# Dephasing of a spin qubit by Gaussian charge noise

## Problem

Model a $^{28}$Si/SiGe quantum dot as one electron (charge $-q$) in the potential $m\omega_0^2x^2/2$, without nuclear spins. In the plane of the well the magnetic field is $(B_0+bx)\hat z$. A uniform electric field $E(t)$ along $x$ is classical, stationary, zero-mean Gaussian noise with two-sided spectrum

$$S_E(\omega)=\int_{-\infty}^{\infty}\langle E(\tau)E(0)\rangle e^{i\omega\tau}d\tau=\frac{\pi E_1^2}{|\omega|}$$

for $\omega_l<|\omega|<\omega_h$, and zero elsewhere. All parameters are assumed:

| Parameter | Value |
|---|---|
| $m/m_e$ | 0.2 |
| $g$ | 2 |
| $\hbar\omega_0$ | 2 meV |
| $b$ | 0.1 mT/nm |
| $E_1$ | 50 V/m |
| $\omega_l/2\pi$ | 0.01 Hz |
| $\omega_h/2\pi$ | 100 MHz |

Take the electron to follow the potential minimum ($\omega_h\ll\omega_0$), and pulses to be instantaneous, error-free $\pi$ rotations about $x$.

Derive the coherence $W(t)=e^{-\chi(t)}$. Find the times at which $\chi=1$ for free decay ($T_2^*$) and for a Hahn echo with its pulse at $t/2$ ($T_2$).

## Solution

**Coupling.** The minimum lies at $x=-qE/m\omega_0^2$. In the frame rotating at $g\mu_BB_0/\hbar$,

$$H=\tfrac12\hbar\beta(t)\sigma_z,\qquad \beta=g\mu_Bbx/\hbar .$$

Within the band, $\beta$ therefore has the spectrum $S=\pi a^2/|\omega|$, where

$x_1=qE_1/m\omega_0^2$ = (8.01 × 10⁻¹⁸ N)/(1.68 × 10⁻⁶ N/m) = 0.00476 nm,

$a=(g\mu_B/\hbar)\,b\,x_1$ = (1.76 × 10¹¹ s⁻¹ T⁻¹)(4.76 × 10⁻⁷ T) = 8.38 × 10⁴ s⁻¹.

**Filter formula.** Each pulse reverses $\sigma_z$. In the frame that follows the pulses, $H=\hbar y(s)\beta(s)\sigma_z/2$, where $y=\pm1$ starts at $+1$ and changes sign at each pulse. These Hamiltonians commute at different times, so the Magnus series ends at its first term:

$$U=e^{-i\phi\sigma_z/2},\qquad \phi=\int_0^t y(s)\beta(s)\,ds .$$

The density-matrix element $\rho_{\uparrow\downarrow}$ gains the factor $e^{-i\phi}$, whose average defines $W$. Being linear in $\beta$, $\phi$ is Gaussian with zero mean. Its cumulants beyond the second vanish, so $\chi=\langle\phi^2\rangle/2$.

Insert $\langle\beta(s)\beta(s')\rangle=\int S(\omega)e^{-i\omega(s-s')}d\omega/2\pi$ and define $\tilde y=\int_0^t y(s)e^{i\omega s}ds$. Since $S$ and $|\tilde y|^2$ are even in $\omega$,

$$\boxed{\chi=\frac1\pi\int_0^\infty S(\omega)\frac{F(\omega t)}{\omega^2}\,d\omega,\qquad F=\frac{\omega^2|\tilde y|^2}{2}.}$$

With $S$ in s⁻¹ and $F$ dimensionless, $\chi$ is dimensionless. The two sequences give

$$\text{free:}\quad \tilde y=\frac{e^{i\omega t}-1}{i\omega},\quad F=2\sin^2\frac{\omega t}{2};$$

$$\text{echo:}\quad \tilde y=-\frac{(e^{i\omega t/2}-1)^2}{i\omega},\quad F=8\sin^4\frac{\omega t}{4}.$$

In both cases $F\le8$, so extending the integral from $\omega_h$ to infinity adds at most $4a^2/\omega_h^2$ = 7.1 × 10⁻⁸ to $\chi$. We extend it.

**Free decay.** Put $u=\omega t$ and $z=\omega_lt$, and integrate twice by parts:

$$\chi=a^2t^2\int_z^\infty\frac{1-\cos u}{u^3}du=\frac{a^2t^2}{2}\left[\frac{1-\cos z}{z^2}+\frac{\sin z}{z}-\operatorname{Ci}z\right],$$

where $\operatorname{Ci}z=-\int_z^\infty\cos u\,du/u=\gamma+\ln z+O(z^2)$ and $\gamma$ is Euler's constant. For $z\ll1$,

$$\chi=\tfrac12a^2t^2L,\qquad L=\ln(1/z)+\tfrac32-\gamma .$$

Solving $\chi=1$ numerically gives $T_2^*$ = **4.21 µs**, with $z$ = 2.6 × 10⁻⁷ and $L$ = 16.1.

**Echo.** Since $F\le(\omega t)^4/32$, lowering $\omega_l$ to zero adds at most $a^2\omega_l^2t^4/64$ to $\chi$. With $v=\omega t/4$, two integrations by parts leave a Frullani integral:

$$\chi=\frac{a^2t^2}{2}\int_0^\infty\frac{\sin^4v}{v^3}dv=\frac{a^2t^2}{2}\int_0^\infty\frac{\cos2v-\cos4v}{v}dv=\frac{\ln2}{2}a^2t^2 .$$

Hence $T_2=\sqrt{2/\ln2}\,/a$ = **20.3 µs**, where the bound on the added part is 7.3 × 10⁻¹⁴.

In this model the echo lengthens the coherence time by $T_2/T_2^*=\sqrt{L/\ln2}$ = 4.81. Because $a\propto b/\omega_0^2$, halving the gradient doubles $T_2$, and doubling the orbital energy quadruples it.

The echo shifts the decay to longer times with almost no change of shape, as the plot of $W(t)$ on a logarithmic time axis shows for the parameters in the table. The echo decay is Gaussian, and the free decay is nearly so because $L$ depends only logarithmically on $t$. The curves cross $W=1/e$ at $T_2^*$ = 4.21 µs and $T_2$ = 20.3 µs.

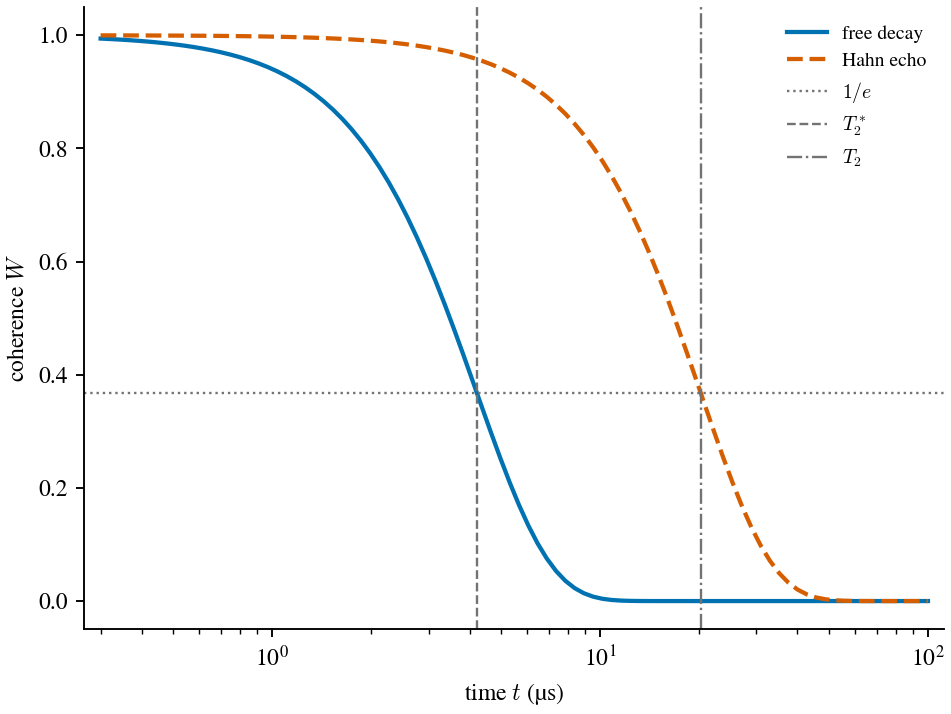

